# Chlorine coverage in SiGe growth from dichlorosilane and germane

Dichlorosilane (SiH₂Cl₂, DCS) brings hydrogen and chlorine to a growing surface in equal numbers, and germane (GeH₄) brings hydrogen without chlorine. In the model of this page, the balances of these two atoms fix the chlorine coverage through the germanium fraction and one ratio of rate constants. We derive that relation and then work backwards, from growth rates and a single hydrogen coverage to the chlorine coverage, the rate constants and their uncertainties.

## Data and problem

A Si$_{1-x}$Ge$_x$ layer grows at 500 °C in three runs. The germane partial pressure at the surface, $p$, changes from run to run. The DCS partial pressure is $\rho p$, with the ratio held at $\rho$ = 2. All three layers have the germanium fraction $x$ = 0.80.

The growth rate $R$ counts the atoms incorporated per surface site per second, so it is a rate in monolayers per second. A coverage is the fraction of surface sites occupied by a species during growth. The readings below are made up for this exercise and rounded as data are, so everything inferred from them belongs to the model and not to a real surface.

| Run | $p$ (Pa) | $R$ (s⁻¹) | Hydrogen coverage |
|---|---|---|---|
| 1 | 2.00 | 1.22 | not read |
| 2 | 10.0 | 2.37 | not read |
| 3 | 50.0 | 3.28 | 0.53 |

We write $h$ for the hydrogen coverage of run 3. For any quantity $y$, $\sigma_y$ is its standard uncertainty and $\varepsilon_y=\sigma_y/y$ its relative uncertainty. Each growth rate has $\varepsilon_R$ = 1.0 % and each pressure has $\varepsilon_p$ = 2.0 %. The hydrogen coverage has $\sigma_h$ = 0.02, and the composition, one reading common to all runs, has $\sigma_x$ = 0.01. These errors are independent, and the temperature and $\rho$ are taken as free of error.

**Problem.** Find the chlorine coverage and the four rate constants of the model below, each with its standard uncertainty. Use runs 1 and 3 for the inference and keep run 2 as a test.

## Premises of the model

1. The sites are equivalent and randomly occupied. Each is vacant or carries one H or one Cl atom, so $\theta_{\rm v}+\theta_{\rm H}+\theta_{\rm Cl}=1$. Incorporating a Si or Ge atom leaves the number of sites unchanged.
2. Both precursors adsorb irreversibly, and the rate-limiting step needs two vacant sites. A DCS molecule yields one Si, two adsorbed H and two adsorbed Cl. A germane molecule yields one Ge and four adsorbed H. Every Si and Ge atom that adsorbs is incorporated.
3. All chlorine leaves as HCl, at $J_{\rm HCl}=k_{\rm C}\theta_{\rm H}\theta_{\rm Cl}$ molecules per site per second. HCl neither readsorbs nor etches.
4. The remaining hydrogen leaves as H₂, at $J_{\rm H_2}=k_{\rm H}\theta_{\rm H}/2$ molecules per site per second. Thus $k_{\rm H}$ is the first-order rate constant for the loss of H atoms by this path. H₂ from the gas does not adsorb.
5. The rate constants are effective values for the given temperature and composition, independent of pressure and coverage. The surface is in a steady state with $R>0$.

With adsorption constants $a_{\rm D}$ for DCS and $a_{\rm G}$ for germane, premise 2 gives the incorporation rates

$$R_{\rm Si}=(1-x)R=a_{\rm D}\,\rho p\,\theta_{\rm v}^2,\qquad R_{\rm Ge}=xR=a_{\rm G}\,p\,\theta_{\rm v}^2 .\tag{1}$$

Their quotient, $x/(1-x)=a_{\rm G}/(\rho a_{\rm D})$, does not contain $p$. Runs at the same $\rho$ therefore share one composition and one set of rate constants.

## From rate constants to coverages

In the steady state each kind of adsorbed atom leaves as fast as it arrives. For chlorine and hydrogen, respectively,

$$2R_{\rm Si}=J_{\rm HCl},\qquad 2R_{\rm Si}+4R_{\rm Ge}=J_{\rm HCl}+2J_{\rm H_2}.\tag{2}$$

Subtracting the first balance from the second removes the DCS terms, because HCl carries away as much hydrogen as DCS supplies. What is left is

$$J_{\rm H_2}=2R_{\rm Ge},\qquad\text{so that}\qquad \theta_{\rm H}=\frac{4xR}{k_{\rm H}} .\tag{3}$$

The chlorine balance reads $2(1-x)R=k_{\rm C}\theta_{\rm H}\theta_{\rm Cl}$. Inserting (3) cancels the growth rate and gives the **chlorine coverage**

$$\boxed{\;\theta_{\rm Cl}=\kappa\,\frac{1-x}{x},\qquad \kappa=\frac{k_{\rm H}}{2k_{\rm C}}\;}\tag{4}$$

The pressure has dropped out: at fixed $x$, faster growth raises the chlorine supply and the hydrogen coverage that removes it in the same proportion. All three runs have the same $\theta_{\rm Cl}$.

Let $s=1-\theta_{\rm Cl}$ be the fraction of sites free of chlorine. Growth needs vacant sites, so $s$ must be positive. The vacant fraction is $\theta_{\rm v}=s-4xR/k_{\rm H}$, and the germane rate in (1) becomes

$$R=Bp\left(1-\frac{R}{R_\infty}\right)^2,\qquad B=\frac{a_{\rm G}s^2}{x},\qquad R_\infty=\frac{k_{\rm H}s}{4x}.\tag{5}$$

A positive $\theta_{\rm v}$ requires $R<R_\infty$, which selects the smaller root of this quadratic:

$$R=R_\infty\,\frac{2c+1-\sqrt{4c+1}}{2c},\qquad c=\frac{Bp}{R_\infty}.\tag{6}$$

The rate starts as $Bp$ at low pressure and saturates at $R_\infty$. By (3) and (5), $\theta_{\rm H}=sR/R_\infty$, so at saturation hydrogen fills all the sites that chlorine leaves free.

## Why the hydrogen reading is needed

The growth rates and the composition determine three combinations of the four constants: $B$, $R_\infty$ and $a_{\rm G}/a_{\rm D}$. To find the remaining freedom, take any $\lambda$ with $0<\lambda<1/s$ and make the replacements

$$k_{\rm H}\to\frac{k_{\rm H}}{\lambda},\qquad k_{\rm C}\to\frac{k_{\rm H}(1-x)}{2x\lambda(1-\lambda s)},\qquad a_{\rm G}\to\frac{a_{\rm G}}{\lambda^2},\qquad a_{\rm D}\to\frac{a_{\rm D}}{\lambda^2}.$$

By (4), $s$ becomes $\lambda s$, while $B$, $R_\infty$ and $x$ keep their values. Every chlorine coverage between 0 and 1 is therefore compatible with the same curve $R(p)$, however many runs are added at this composition. The hydrogen coverage in (3) is multiplied by $\lambda$, so one reading of it removes the ambiguity.

## Inverting the data

Take the square root of (5) for runs 1 and 3 and divide one by the other. With the two ratios

$$r=\frac{R_1}{R_3},\qquad q=\sqrt{\frac{R_3\,p_1}{R_1\,p_3}},$$

the constant $B$ cancels and $q=(R_\infty-R_3)/(R_\infty-R_1)$. Solving for the saturation rate gives

$$G\equiv\frac{R_\infty}{R_3}=\frac{1-qr}{1-q}.\tag{7}$$

The factor $G$ extrapolates run 3 to saturation. Since $h=sR_3/R_\infty$, the chlorine coverage follows as

$$\theta_{\rm Cl}=1-hG.\tag{8}$$

The vacant fraction in run 3 is $s-h=h(G-1)$. Equations (3), (4) and (1) then give the constants:

$$k_{\rm H}=\frac{4xR_3}{h},\qquad k_{\rm C}=\frac{2(1-x)R_3}{h\,\theta_{\rm Cl}},\qquad a_{\rm G}=\frac{xR_3}{p_3h^2(G-1)^2},\qquad a_{\rm D}=\frac{1-x}{\rho x}\,a_{\rm G}.\tag{9}$$

All coverages and constants are positive if $r<1$, $q<1$ and $hG<1$. The readings meet these conditions, with $r$ = 0.372, $q$ = 0.328 and $G$ = 1.306. The saturation rate is $R_\infty$ = 4.29 s⁻¹, and the **chlorine coverage is 0.308**. From run 1 to run 3 the hydrogen coverage rises from 0.197 to 0.53 and the vacant fraction falls from 0.495 to 0.162.

The chlorine coverage stays flat as the pressure rises, while hydrogen fills the vacant sites and approaches the limit $s$ = 0.692. The figure shows the three fractions from (3), (4) and (6), with the inferred constants and at fixed $x$ = 0.80 and $\rho$ = 2. The single hydrogen reading, at 50.0 Pa, sets the scale of the hydrogen curve and with it the height of the chlorine line.

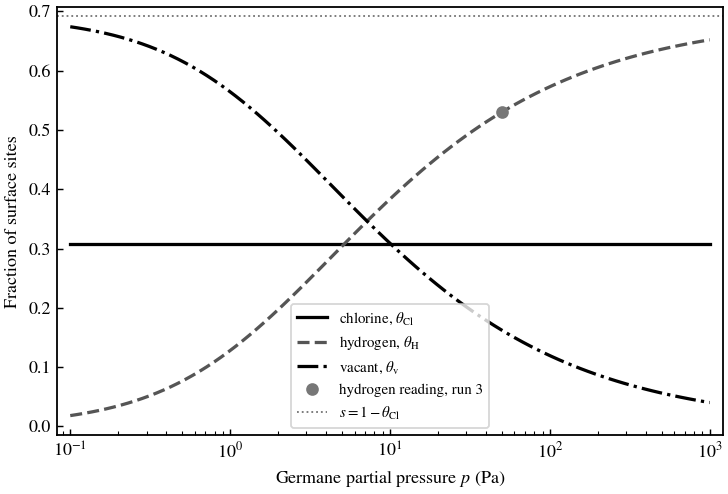

### Test with run 2

Equation (5) gives $B$ = 1.19 s⁻¹ Pa⁻¹. At the pressure of run 2, equation (6) then predicts $R$ = 2.373 s⁻¹. This agrees with the reading of 2.37 s⁻¹ within that reading's uncertainty of 0.024 s⁻¹.

The same run tests the two-site premise. If adsorption needed one vacant site, $\theta_{\rm v}$ would replace $\theta_{\rm v}^2$ in (1), and (3), (4) and (8) would stand. The bracket in (5) would lose its square, so $q^2$ would replace $q$ in (7), and the inferred chlorine coverage would be 0.430. In that variant $1/R$ is linear in $1/p$, and interpolation between runs 1 and 3 predicts 2.56 s⁻¹ for run 2. The miss is 8.0 times the uncertainty of the reading, so we keep the two-site law.

## How the errors carry through

We work to first order in the errors, writing $\delta\ln y=\delta y/y$. The definitions of $q$ and $r$ give

$$\delta\ln q=\tfrac12\left[\delta\ln\frac{p_1}{p_3}-\delta\ln r\right],\qquad \delta\ln(qr)=\tfrac12\left[\delta\ln\frac{p_1}{p_3}+\delta\ln r\right].$$

Differentiating the logarithm of (7) gives

$$\delta\ln G=\frac{q}{1-q}\,\delta\ln q-\frac{qr}{1-qr}\,\delta\ln(qr)=\nu\,\delta\ln\frac{p_1}{p_3}-\mu\,\delta\ln\frac{R_1}{R_3},\tag{10}$$

where

$$\mu=\frac12\left[\frac{q}{1-q}+\frac{qr}{1-qr}\right],\qquad \nu=\frac12\left[\frac{q}{1-q}-\frac{qr}{1-qr}\right].$$

With the abbreviations $m=s/\theta_{\rm Cl}$ and $g=2G/(G-1)$, equations (8) and (9) yield

$$\begin{aligned}
\delta\ln\theta_{\rm Cl}&=-m\,(\delta\ln h+\delta\ln G),\\
\delta\ln k_{\rm H}&=\delta\ln x+\delta\ln R_3-\delta\ln h,\\
\delta\ln k_{\rm C}&=-\frac{x}{1-x}\,\delta\ln x+\delta\ln R_3-\delta\ln h-\delta\ln\theta_{\rm Cl},\\
\delta\ln a_{\rm G}&=\delta\ln x+\delta\ln R_3-\delta\ln p_3-2\,\delta\ln h-g\,\delta\ln G .
\end{aligned}\tag{11}$$

A reading can enter one line of (11) by several routes, so its coefficients must be added before they are squared. Inserting (10) and collecting terms gives the sensitivities $S_{yj}=\partial\ln y/\partial\ln d_j$ of each result $y$ to each reading $d_j$.

| Reading $d_j$ | $\theta_{\rm Cl}$ | $k_{\rm H}$ | $k_{\rm C}$ | $a_{\rm G}$ |
|---|---|---|---|---|
| $R_1$ | $m\mu$ | $0$ | $-m\mu$ | $g\mu$ |
| $R_3$ | $-m\mu$ | $1$ | $1+m\mu$ | $1-g\mu$ |
| $p_1$ | $-m\nu$ | $0$ | $m\nu$ | $-g\nu$ |
| $p_3$ | $m\nu$ | $0$ | $-m\nu$ | $g\nu-1$ |
| $h$ | $-m$ | $-1$ | $m-1$ | $-2$ |
| $x$ | $0$ | $1$ | $-x/(1-x)$ | $1$ |

The column for $a_{\rm D}$ is that for $a_{\rm G}$ with the last entry changed to $-x/(1-x)$. Our data give $\mu$ = 0.313, $\nu$ = 0.175, $m$ = 2.25 and $g$ = 8.53. For independent errors, $\varepsilon_y^2=\sum_j S_{yj}^2\varepsilon_j^2$, which leads to the following results.

| Quantity | Inferred value | Standard uncertainty | Relative uncertainty (%) |
|---|---|---|---|
| $\theta_{\rm Cl}$ | 0.308 | 0.027 | 8.6 |
| $k_{\rm H}$ (s⁻¹) | 19.8 | 0.8 | 4.1 |
| $k_{\rm C}$ (s⁻¹) | 8.05 | 0.58 | 7.2 |
| $a_{\rm G}$ (s⁻¹ Pa⁻¹) | 1.99 | 0.18 | 8.8 |
| $a_{\rm D}$ (s⁻¹ Pa⁻¹) | 0.249 | 0.025 | 10.1 |

### What limits the chlorine coverage

Multiplying the first column of sensitivities by $\theta_{\rm Cl}$ and using $s=hG$ gives the absolute uncertainty:

$$\sigma_{\theta_{\rm Cl}}^2=G^2\sigma_h^2+2s^2\left(\mu^2\varepsilon_R^2+\nu^2\varepsilon_p^2\right).\tag{12}$$

The hydrogen reading supplies 97 % of this variance. Raising $p_3$ without bound at fixed $p_1$ sends $q$, $\mu$ and $\nu$ to zero and $G$ to 1. A wider pressure range can thus lower the uncertainty from 0.027 towards $\sigma_h$ = 0.02, and going below that takes a better hydrogen reading.

A calibration factor common to both growth rates, or to both pressures, cancels in $q$ and $r$ and leaves $\theta_{\rm Cl}$ unchanged. By (9), a common factor in the growth rates multiplies all four rate constants and cancels in $\kappa$.

### The desorption constants are correlated

The composition error is absent from $\theta_{\rm Cl}$, but it enters $k_{\rm C}$ through the small silicon fraction $1-x$ and supplies 48 % of that variance. The readings $R_3$, $h$ and $x$ each enter both desorption constants, so the covariance of $\ln k_{\rm H}$ and $\ln k_{\rm C}$ is

$$C=(1+m\mu)\,\varepsilon_R^2-(m-1)\,\varepsilon_h^2-\frac{x}{1-x}\,\varepsilon_x^2 .$$

The correlation coefficient is $C/(\varepsilon_{k_{\rm H}}\varepsilon_{k_{\rm C}})$ = −0.76. The uncertainty of $\kappa$ follows either from its definition or from $\kappa=\theta_{\rm Cl}\,x/(1-x)$:

$$\varepsilon_\kappa^2=\varepsilon_{k_{\rm H}}^2+\varepsilon_{k_{\rm C}}^2-2C=\varepsilon_{\theta_{\rm Cl}}^2+\frac{\sigma_x^2}{x^2(1-x)^2}.\tag{13}$$

The result is $\kappa$ = 1.23 ± 0.13, a relative uncertainty of 10.7 %. Treating the two constants as independent would understate it as 8.3 %.

Under the added premise that $\kappa$ does not change with composition, (4) and $\theta_{\rm Cl}<1$ restrict steady growth to $x>x_{\rm c}=\kappa/(1+\kappa)$. Differentiation gives $\sigma_{x_{\rm c}}=x_{\rm c}(1-x_{\rm c})\,\varepsilon_\kappa$, so the model's threshold is $x_{\rm c}$ = 0.552 ± 0.026.

## The parameters behind the readings

The readings were made by rounding the model's output for the assumed values $k_{\rm H}$ = 20 s⁻¹, $k_{\rm C}$ = 8 s⁻¹, $a_{\rm G}$ = 2 s⁻¹ Pa⁻¹ and $a_{\rm D}$ = 0.25 s⁻¹ Pa⁻¹. For these values (4) gives $\theta_{\rm Cl}$ = 0.3125. The inferred coverage and all four inferred constants lie within one standard uncertainty of the values that generated the data.